# Where does the electron live?

Stack thin layers of GaAs and AlAs alternately, and an electron has two possible homes. Its Γ state sits mainly in GaAs, its $X_z$ state mainly in AlAs. The lower energy wins. The hole stays in GaAs, so the pair either shares a layer (type I) or is split between two (type II).

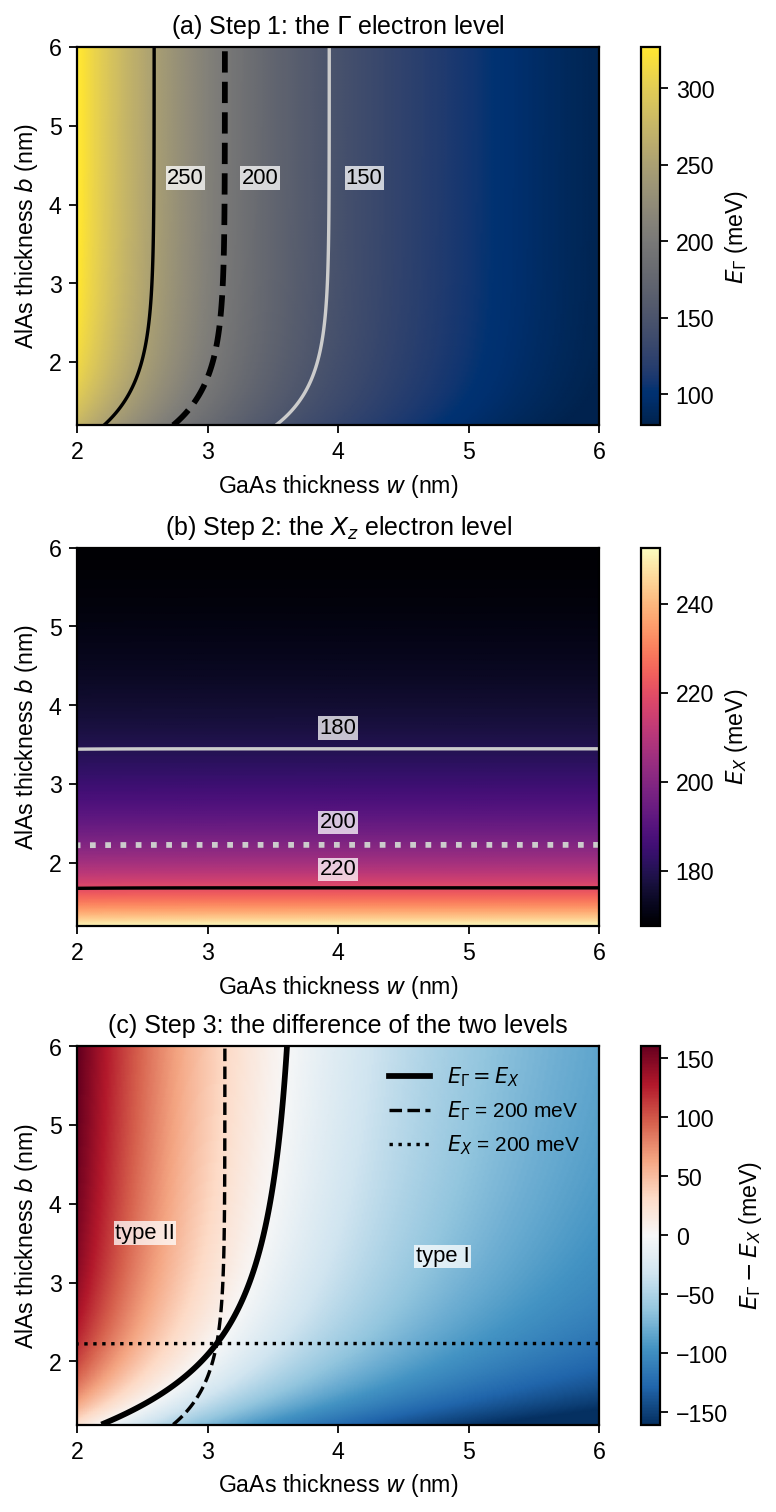

## One thickness for each level

The maps come from an effective-mass model, with energies measured from the GaAs conduction-band edge. In panel (a), follow a contour down from the top. It runs straight: only the GaAs thickness counts, and thinner layers squeeze the level upwards. Near the bottom it bends left, because thin AlAs lets the waves in neighbouring GaAs layers join, which lowers their energy.

Panel (b) turns the pattern on its side. The $X_z$ electron is heavy along the stack and fades quickly inside GaAs, so its level depends almost entirely on the AlAs thickness.

## The border between them

Panel (c) subtracts one level from the other. Where the dashed and dotted lines cross, both levels are at 200 meV, so the solid border must pass through that point.

Above it, the dashed line is almost upright, yet the border keeps drifting right. The falling $X_z$ level drives this. At the top edge it has dropped to 168 meV, and Γ must match it. In panel (a), going from 200 to 150 meV there takes about 0.8 nm of extra GaAs, so a drop of 32 meV needs about $0.8\times32/50\approx0.5$ nm. Compare that with the gap between the dashed and solid lines at the top of panel (c).

So AlAs alone can move the electron. Start at the bottom of panel (c) with 3.3 nm of GaAs and go straight up: the height at which you meet the border is the AlAs thickness that sends the electron next door. That height is sensitive: the AlAs $X_z$ edge is uncertain by tens of meV, and 20 meV shifts the border sideways by about 0.3 nm.